# Born–Mayer hardness of a rock-salt crystal from its lattice constant and bulk modulus

## Model and conventions

I take an infinite, static crystal with the rock-salt structure. The ions sit at the points $R\,(i,j,k)$, with integers $i,j,k$, and are assumed to carry point charges $(-1)^{i+j+k}ze$, where $e$ is the elementary charge. The length $R$ is the nearest-neighbour distance. The conventional cubic cell has edge $a=2R$ and holds four ion pairs, so the volume per pair is

$$v=\frac{(2R)^3}{4}=2R^3. \tag{1}$$

Every ion lies at a centre of inversion. The net force on it therefore vanishes at any $R$, and a uniform change of $R$ calls for no internal displacements.

I work in SI units and abbreviate $q^2=z^2e^2/(4\pi\varepsilon_0)$, which is an energy times a length. The energy per ion pair, counted from infinitely separated ions at rest, is

$$U(R)=-\frac{Mq^2}{R}+A\exp(-R/\rho). \tag{2}$$

Here $M$ is the Madelung constant referred to the distance $R$, and $A$ and $\rho$ are positive constants. The length $\rho$ is the Born–Mayer hardness parameter: the smaller it is, the more steeply the repulsion rises as the ions approach. Each ion has six nearest neighbours and each bond is shared by two ions, so there are six bonds per pair. Where I need the repulsion between two individual ions, I assign the energy $(A/6)\exp(-R/\rho)$ to each nearest-neighbour bond.

The pressure $P$ is positive in compression. I write $R_0$ for the spacing at $P=0$, $U_0$ for $U(R_0)$, and $x_0=R_0/\rho$ for the dimensionless hardness. The bulk modulus is $B=-v\,dP/dv$, taken at $R_0$ unless an argument is shown, and I require $B>0$. The two statements to be derived are

$$\frac{R_0}{\rho}=2+\frac{18BR_0^4}{Mq^2}, \tag{3}$$

$$U_0=-\frac{Mq^2}{R_0}\left(1-\frac{\rho}{R_0}\right). \tag{4}$$

In the first route I sum the energy of the lattice and differentiate it. In the second I cut the crystal along a plane and compute the force that one half exerts on the other, using neither the lattice energy nor the Madelung constant as an input.

## Route 1: derivatives of the lattice energy

### The Coulomb sum

An ion at the origin interacts with the ion at $R\,(i,j,k)$ with the energy $(-1)^{i+j+k}q^2/(Rr)$, where $r=\sqrt{i^2+j^2+k^2}$. The expression is the same for a cation and for an anion at the origin. A pair contains two ions and each interaction is shared between two ions, so the Coulomb energy per pair is this sum taken once. Comparison with (2) gives

$$M=-{\sum_{i,j,k}}'\,\frac{(-1)^{i+j+k}}{r},$$

where the prime omits the origin. The sum of the absolute values diverges, so I have to say how the sum is meant. I replace $1/r$ by $\exp(-\kappa r)/r$, sum, and let $\kappa\to0$ afterwards. For $\kappa>0$ the sum converges absolutely, and I may insert

$$\frac{\exp(-\kappa r)}{r}=\frac{2}{\sqrt\pi}\int_0^\infty\exp\left(-r^2u^2-\frac{\kappa^2}{4u^2}\right)du$$

and sum under the integral. The Gaussian factorises in $i$, $j$ and $k$. Each factor is the function

$$\theta(u)=\sum_{n=-\infty}^{\infty}(-1)^n\exp(-n^2u^2)=\frac{2\sqrt\pi}{u}\sum_{m=1,3,5,\dots}\exp\left(-\frac{\pi^2m^2}{4u^2}\right), \tag{5}$$

whose second form follows from the Poisson summation formula. The full triple sum is $\theta^3$, and the omitted origin contributes 1 to it.

The second form in (5) shows that $\theta$ vanishes faster than any power of $u$ as $u\to0$. The first shows that $1-\theta$ falls off as $2\exp(-u^2)$ at large $u$. Hence $1-\theta^3$ is absolutely integrable, and dominated convergence lets me set $\kappa=0$ under the integral:

$$M=\frac{2}{\sqrt\pi}\int_0^\infty\left[1-\theta(u)^3\right]du. \tag{6}$$

I evaluate this with the second form of $\theta$ below $u=1$ and the first form above it, and obtain $M$ = 1.747565.

### Pressure and modulus at any spacing

For a static lattice the work of compression goes into $U$, so $P=-dU/dv$. From (1), $dv=6R^2\,dR$. With primes on $U$ denoting derivatives with respect to $R$,

$$P(R)=-\frac{U'(R)}{6R^2}.$$

Equation (1) also gives $v\,d/dv=(R/3)\,d/dR$. Applying this operator to $-P$, I find

$$B(R)=\frac R3\,\frac{d}{dR}\left(\frac{U'}{6R^2}\right)=\frac{U''}{18R}-\frac{U'}{9R^2}. \tag{7}$$

The factor 18 is the product of the 6 in $dv/dR$ and the 3 that converts a change of length into a change of volume. The derivatives of (2) are

$$U'=\frac{Mq^2}{R^2}-\frac A\rho\exp(-R/\rho),\qquad U''=-\frac{2Mq^2}{R^3}+\frac{A}{\rho^2}\exp(-R/\rho).$$

### Eliminating the amplitude

Zero pressure means $U'(R_0)=0$. This fixes the repulsive energy at equilibrium in terms of the Coulomb energy:

$$A\exp(-R_0/\rho)=\frac{\rho}{R_0}\,\frac{Mq^2}{R_0}. \tag{8}$$

I put (8) into the second derivative, and the amplitude drops out:

$$U''(R_0)=-\frac{2Mq^2}{R_0^3}+\frac{Mq^2}{\rho R_0^2}=\frac{Mq^2}{R_0^3}\left(\frac{R_0}{\rho}-2\right). \tag{9}$$

The term with $U'$ in (7) is zero at $R_0$, which leaves

$$B=\frac{Mq^2}{18R_0^4}\left(\frac{R_0}{\rho}-2\right).$$

Solving for $R_0/\rho$ gives (3). Putting (8) into (2) gives

$$U_0=-\frac{Mq^2}{R_0}+\frac{\rho}{R_0}\,\frac{Mq^2}{R_0},$$

which is (4). With $x_0$ known from (3), equation (8) returns the amplitude,

$$A=\frac{Mq^2}{R_0}\,\frac{\exp(x_0)}{x_0}. \tag{10}$$

For a given charge, then, each pair of positive values $R_0$ and $B$ determines one pair $\rho$ and $A$.

### Which stationary point this is

With $x=R/\rho$, the condition $U'=0$ reads

$$x^2\exp(-x)=\frac{Mq^2}{A\rho}. \tag{11}$$

The left side rises from zero to a single maximum at $x=2$ and then falls back towards zero. If the right side lies below that maximum, there are two roots, one on each side of $x=2$. Equation (9) holds at either root, because its derivation used nothing but $U'=0$. The smaller root $x_1$ is therefore a maximum of $U$, and the larger root is a minimum.

For $B>0$, equation (3) gives $x_0>2$, so the fitted spacing is the minimum. It is a local minimum: as $R\to0$ the exponential stays finite and the Coulomb term drives $U$ to $-\infty$. I restrict the model to $R>x_1\rho$, where $R_0$ is the point of lowest energy. The inequality $x_0>2$ also bounds the energy (4):

$$-\frac{Mq^2}{R_0}<U_0<-\frac{Mq^2}{2R_0}.$$

The crystal is thus bound with respect to separated ions for any positive $B$.

## Route 2: the force across a cube plane

### The cut

I start again from the positions of the ions and two force laws. One is Coulomb's law. The other is a central repulsion between nearest neighbours, of magnitude

$$f_{\mathrm{rep}}=\frac{A}{6\rho}\exp(-R/\rho), \tag{12}$$

which is the force belonging to the bond energy stated at the outset.

The crystal is a stack of square layers, a distance $R$ apart, each a neutral checkerboard of charges. I cut it midway between two layers and divide the upper half into columns perpendicular to the cut. Each column has cross-section $R^2$ and contains one ion from each layer. Let $f(R)$ be the normal force that the whole lower half exerts on one column, counted positive when it pushes the column away.

Under uniform dilatation the stress tensor has cubic symmetry and is therefore a multiple of the unit tensor. The normal force per area on this one plane is then the pressure:

$$P=\frac{f}{R^2}. \tag{13}$$

One nearest-neighbour bond crosses the cut in each column, so the repulsive part of $f$ is (12). What remains is the electrostatic part.

### The field of one layer

I use coordinates $X,Y$ in a layer, with a cation at the origin. An alternating row of delta functions has period $2R$ and the Fourier series

$$\sum_i(-1)^i\,\delta(X-iR)=\frac1R\sum_{m\ \mathrm{odd}}\exp(\mathrm{i}\pi mX/R),$$

where $\mathrm{i}$ is the imaginary unit and $m$ runs over odd integers of both signs. The surface charge density of the layer is $ze$ times the product of two such rows:

$$\sigma(X,Y)=\frac{ze}{R^2}\sum_{m,n\ \mathrm{odd}}\exp\left[\mathrm{i}\pi(mX+nY)/R\right].$$

There is no uniform term, since the layer is neutral. The component $(m,n)$ has the wave number $g=\pi s/R$, with $s=\sqrt{m^2+n^2}$.

Outside the layer the potential obeys Laplace's equation, so a component with wave number $g$ decays as $\exp(-g|h|)$ with the height $h$. By Gauss's law the normal field jumps by $\sigma/\varepsilon_0$ across the layer, and by mirror symmetry half of the jump lies on each side. For $h>0$ the normal field is therefore

$$E(X,Y,h)=\frac{ze}{2\varepsilon_0R^2}\sum_{m,n\ \mathrm{odd}}\exp\left[\mathrm{i}\pi(mX+nY)/R\right]\exp(-\pi sh/R).$$

The ion $l$ layers above the cation at the origin has $X=Y=0$, $h=lR$ and charge $(-1)^lze$. Using $z^2e^2/(2\varepsilon_0)=2\pi q^2$, I get the normal force on it:

$$f_l=(-1)^l\,\frac{2\pi q^2}{R^2}\sum_{m,n\ \mathrm{odd}}\exp(-\pi sl). \tag{14}$$

A sideways step to the next column reverses both the field and the charge of the ion, so (14) holds for every ion of that layer. The tangential force vanishes because each column lies on a fourfold axis. In units of $q^2/R^2$, the adjacent layer attracts an ion with a force of 0.2981, and the second layer repels it with a force of 0.00348.

### Summing over the two halves

I number the layers below the cut $0,-1,-2,\dots$ and those above it $1,2,3,\dots$. A separation of $l$ layers occurs between the upper layers $1,\dots,l$ and one lower layer each, so it occurs $l$ times. The electrostatic force on a column is

$$f_{\mathrm C}=\sum_{l=1}^\infty l\,f_l.$$

After (14) is inserted, the sum over $l$, $m$ and $n$ converges absolutely, and I may do the sum over $l$ first. Differentiating the geometric series gives, for $w=\exp(-\pi s)<1$,

$$\sum_{l=1}^\infty l\,(-w)^l=-\frac{w}{(1+w)^2}=-\frac{1}{4\cosh^2(\pi s/2)}.$$

The four choices of sign for $m$ and $n$ give equal terms and cancel the 4 in the denominator. Thus

$$f_{\mathrm C}=-\frac{Sq^2}{R^2},\qquad S=2\pi\sum_{m,n=1,3,5,\dots}\frac{1}{\cosh^2\left(\frac\pi2\sqrt{m^2+n^2}\right)}. \tag{15}$$

All terms of $S$ are positive, so the two halves attract each other electrostatically. Summing over $m$ and $n$ up to 11, I find $S$ = 0.2912608, of which the term $m=n=1$ supplies 99.1 percent. The total force on a column is

$$f(R)=\frac{A}{6\rho}\exp(-R/\rho)-\frac{Sq^2}{R^2}. \tag{16}$$

### Balance and a small strain

At zero pressure no net force crosses the cut. The push and the pull then have a common magnitude,

$$f_0=\frac{A}{6\rho}\exp(-R_0/\rho)=\frac{Sq^2}{R_0^2}. \tag{17}$$

Now I stretch all lengths by a strain $\eta$, so that $R=R_0(1+\eta)$. The push is multiplied by $\exp(-x_0\eta)$, the pull by $(1+\eta)^{-2}$, and the area of a column by $(1+\eta)^2$. Equation (13) becomes

$$P=\frac{f_0}{R_0^2}\,\frac{\exp(-x_0\eta)-(1+\eta)^{-2}}{(1+\eta)^2}=-\frac{f_0}{R_0^2}\,(x_0-2)\,\eta+O(\eta^2).$$

The change of area does not enter at first order, because it multiplies a force that vanishes at $\eta=0$. The relative change of volume is $3\eta$ at first order, so

$$B=\frac{f_0}{3R_0^2}\,(x_0-2).$$

With $f_0$ from (17) this gives

$$\frac{R_0}{\rho}=2+\frac{3BR_0^4}{Sq^2}. \tag{18}$$

Each term has a mechanical meaning here. The number $x_0$ is the relative rate at which the push weakens with strain, and the 2 is the same rate for the inverse-square pull. The stretched crystal pulls back when the push weakens faster than the pull, which is the condition $x_0>2$.

### The energy as work of assembly

To get the energy I bring the lattice from infinite spacing to $R_0$ through uniformly dilated states. Consider a cubic portion of the bulk with $N$ ions along each edge. It has volume $N^3R^3$ and contains $N^3/2$ pairs. The work done on it in a step $dR$ is

$$-P\,d(N^3R^3)=-3N^3R^2P\,dR=-3N^3f\,dR,$$

which is $-6f\,dR$ per pair. Integrating (16), I obtain

$$U_0=6\int_{R_0}^\infty f(R)\,dR=A\exp(-R_0/\rho)-\frac{6Sq^2}{R_0}.$$

The balance (17) turns the first term into $6Sq^2\rho/R_0^2$, so

$$U_0=-\frac{6Sq^2}{R_0}\left(1-\frac{\rho}{R_0}\right). \tag{19}$$

The electrostatic part of the work is $-6Sq^2/R_0$, and the coefficient of $-q^2/R_0$ in the energy per pair is by definition the Madelung constant. This route therefore supplies its own value, $6S$. With $6S$ written as $M$, equation (18) is (3) and equation (19) is (4).

## The two lattice constants $M$ and $6S$ are equal

The two routes handle the Coulomb interaction differently: the first screens it and removes the screening, and the second sums it layer by layer. I therefore prove that (6) and (15) satisfy $M=6S$, without appeal to the work argument.

Written directly from Coulomb's law, the force of one layer on an ion is

$$f_l=(-1)^l\,\frac{q^2}{R^2}\sum_{i,j}\frac{(-1)^{i+j}\,l}{(i^2+j^2+l^2)^{3/2}}.$$

This sum over a plane converges absolutely. I insert $r^{-3}=(4/\sqrt\pi)\int_0^\infty u^2\exp(-r^2u^2)\,du$, and the sums over $i$ and $j$ each give a factor $\theta$:

$$f_l=(-1)^l\,\frac{q^2}{R^2}\,\frac{4l}{\sqrt\pi}\int_0^\infty u^2\,\theta(u)^2\exp(-l^2u^2)\,du.$$

Next I multiply by $l$ and sum over $l$. The sum may be taken under the integral, since $\sum_l l^2\exp(-l^2u^2)$ grows as $u^{-3}$ for small $u$ while $\theta^2$ vanishes faster than any power. From the first form in (5),

$$\frac{d\theta}{du}=-4u\sum_{l=1}^\infty(-1)^l\,l^2\exp(-l^2u^2).$$

Since $S=-R^2f_{\mathrm C}/q^2$, it follows that

$$S=\frac{1}{\sqrt\pi}\int_0^\infty u\,\theta^2\,\frac{d\theta}{du}\,du=\frac{1}{3\sqrt\pi}\int_0^\infty\left(1-\theta^3\right)du=\frac M6.$$

The middle step is an integration by parts, with the boundary term $u(\theta^3-1)$ vanishing at both ends, and the last step is (6). Numerically the series gives $6S$ = 1.747565 and the integral gives $M$ = 1.747565. They agree within one part in $10^7$.

## Numbers for NaCl

I use compiled values at 300 K: the lattice constant $a$ = 5.64 Å (listed by Wikipedia), and the elastic constants $C_{11}$ = 49.5 GPa and $C_{12}$ = 13.11 GPa (X. Wang et al. 2016). For the charge number I take the assumed value $z$ = 1. I identify the spacing and stiffness at this temperature with those of the static lattice. The results below belong to the model fitted under these two assumptions.

A strain $\eta$ along all three cube axes produces a tensile stress $(C_{11}+2C_{12})\eta$ on each cube face and a relative volume change $3\eta$. Hence

$$B=\frac{C_{11}+2C_{12}}{3},$$

which gives $B$ = 25.24 GPa. The spacing is $R_0=a/2$ = 2.82 Å, and $q^2$ = 14.40 eV Å.

In the first route, the Coulomb energy per pair has the magnitude $Mq^2/R_0$ = 8.92 eV, and the stiffness term in (3) is $18BR_0^4/(Mq^2)$ = 7.13. In the second route, the push and the pull on one column balance at $f_0$ = 0.527 eV/Å, which corresponds to two opposed stresses of $f_0/R_0^2$ = 10.6 GPa. Each route, with its own lattice sum, then gives:

| Quantity | Route 1 | Route 2 |
|---|---|---|
| $R_0/\rho$ | 9.13 | 9.13 |
| $\rho$ in Å | 0.309 | 0.309 |
| $A$ in eV | 8990 | 8990 |
| $U_0$ in eV per pair | −7.95 | −7.95 |

The repulsive energy at equilibrium is 0.978 eV per pair, or 11.0 percent of the magnitude of the Coulomb energy. The smaller root of (11) is $x_1$ = 0.100, which puts the inner limit of the model at $R$ = 0.0309 Å.

As a check on the inversion, I put the fitted $A$ and $\rho$ back into (2) and locate the minimum numerically. It lies at 2.82 Å, and $v\,d^2U/dv^2$ there is 25.24 GPa. These reproduce the input values.

## What each route assumes

### Premises common to both

1. The ions occupy an infinite, perfect rock-salt lattice. This fixes the volume $2R^3$ per pair and the value of the lattice sum.
2. The charges are points of fixed size $\pm ze$, independent of $R$. The Coulomb energy then scales as $1/R$ and the force on a column as $1/R^2$, which is the origin of the 2 in (3).
3. The repulsion is a single exponential with constant $A$ and $\rho$, and there is no further interaction.
4. The lattice is static, so the energy and the stress contain no contribution from the motion of the ions.
5. The reference state has zero pressure, and the deformation is a uniform dilatation. The condition $B>0$ expresses stability against that deformation.

Since both routes rest on these premises, their agreement tests the algebra, the counting of bonds and the lattice sum. It does not test the premises.

### Premises of the energy route

The first route needs the energy as a function of the single variable $R$, together with $P=-dU/dv$. It defines the Coulomb energy as the limit of a screened sum.

It makes no use of how the repulsive energy is divided among the ions. Any interaction whose total per pair is $A\exp(-R/\rho)$ under uniform dilatation leads to (3) and (4), whether or not it is a sum of pair terms. The number of nearest neighbours never enters, because it is absorbed in $A$.

The route is also local in $R$. Equation (3) uses the first and second derivatives of (2) at $R_0$, and (4) uses in addition the value of (2) at that point.

### Premises of the force route

The second route needs a more detailed model, because it has to know which forces cross the cut. I assumed central pair forces, with the repulsion confined to nearest neighbours, so that one bond (12) crosses in each column. I identified the stress with the force per area transmitted between the halves, and I used cubic symmetry to identify that stress with the pressure. The Coulomb forces were summed over complete neutral layers first.

In return, it reaches the hardness (18) without a lattice energy or a zero of energy. Its lattice sum arises as a force and becomes a Madelung constant afterwards.

The energy (19) takes a further premise. The force law (16) must hold along the whole path from $R_0$ to infinity, with the ions keeping their charges and the lattice constrained to stay uniformly dilated. That premise takes the place of the choice of zero in (2).

### What the exponential form contributes

To separate the third premise from the others, I replace the exponential by a twice differentiable function $W(R)$ that vanishes at infinity. Zero pressure and (7) then give

$$W'(R_0)=-\frac{Mq^2}{R_0^2},\qquad W''(R_0)=18R_0B+\frac{2Mq^2}{R_0^3},$$

and their ratio is

$$-\frac{R_0W''(R_0)}{W'(R_0)}=2+\frac{18BR_0^4}{Mq^2}. \tag{20}$$

The right side is that of (3). Without the exponential form, $R_0$ and $B$ thus still determine the local decay length $-W'/W''$ of the repulsive force at $R_0$. They leave the value $W(R_0)$ open. The exponential closes that gap through $W=-\rho W'$, and (4) depends on this relation.

A power law $W\propto R^{-p}$ shows the dependence. Equation (20) gives $p+1=x_0$, and $W=-RW'/p$ gives

$$U_0^{\mathrm{power}}=-\frac{Mq^2}{R_0}\left(1-\frac{1}{x_0-1}\right).$$

This lies above (4) by $Mq^2/[R_0\,x_0(x_0-1)]$. With the NaCl inputs, $p$ = 8.13 and the energy is −7.83 eV per pair. Two repulsions that reproduce the same spacing and the same bulk modulus therefore differ by 0.12 eV in the binding energy.

The plot below shows the energy per pair against $R$ for the exponential repulsion with $\rho$ = 0.309 Å and for the power law with $p$ = 8.13, both fitted to the NaCl inputs with $z$ = 1. The two curves have their minimum at the same $R_0$ = 2.82 Å and share the same curvature there. The power-law curve lies higher throughout, and the gap widens under compression and narrows as the lattice is stretched.

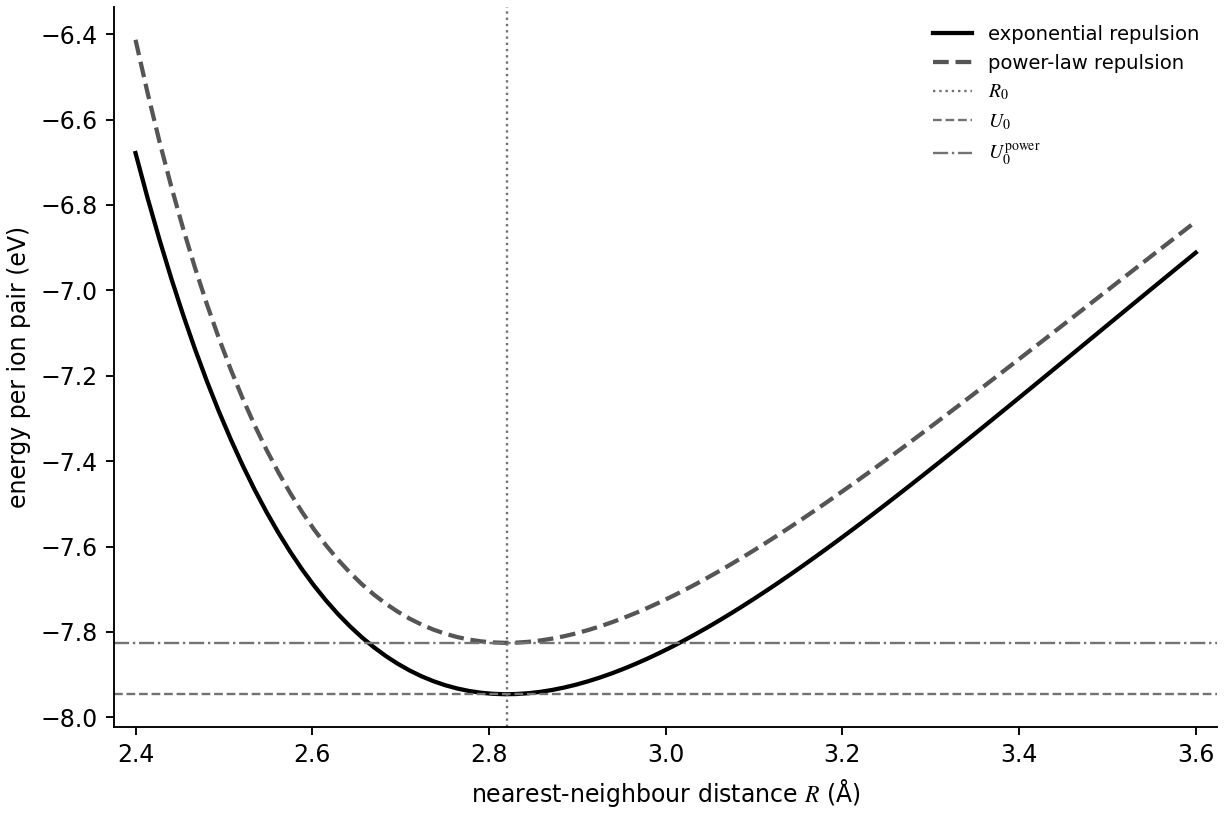

### How the inputs and the assumed charge carry into $\rho$

The identification of $R_0$ and $B$ with compiled values, and the choice of $z$, enter both routes through the same formula. From (3), $\rho=R_0/x_0$, and $x_0-2$ is proportional to $BR_0^4/z^2$. Logarithmic differentiation, with the other two inputs held fixed in each case, gives

$$\frac{\partial\ln\rho}{\partial\ln B}=-\left(1-\frac{2}{x_0}\right),\qquad\frac{\partial\ln\rho}{\partial\ln R_0}=1-4\left(1-\frac{2}{x_0}\right),\qquad\frac{\partial\ln\rho}{\partial\ln z}=2\left(1-\frac{2}{x_0}\right).$$

For the NaCl model these are −0.781, −2.12 and 1.56, in that order. To first order, a rise of one percent in $B$ lowers $\rho$ by 0.78 percent, and a rise of one percent in $R_0$ lowers it by 2.1 percent. A rise of one percent in the assumed charge raises $\rho$ by 1.6 percent. Since (3) and (10) reproduce the same $R_0$ and $B$ for every positive $z$, these two data cannot determine the charge, and the fitted hardness holds for the value of $z$ that was assumed.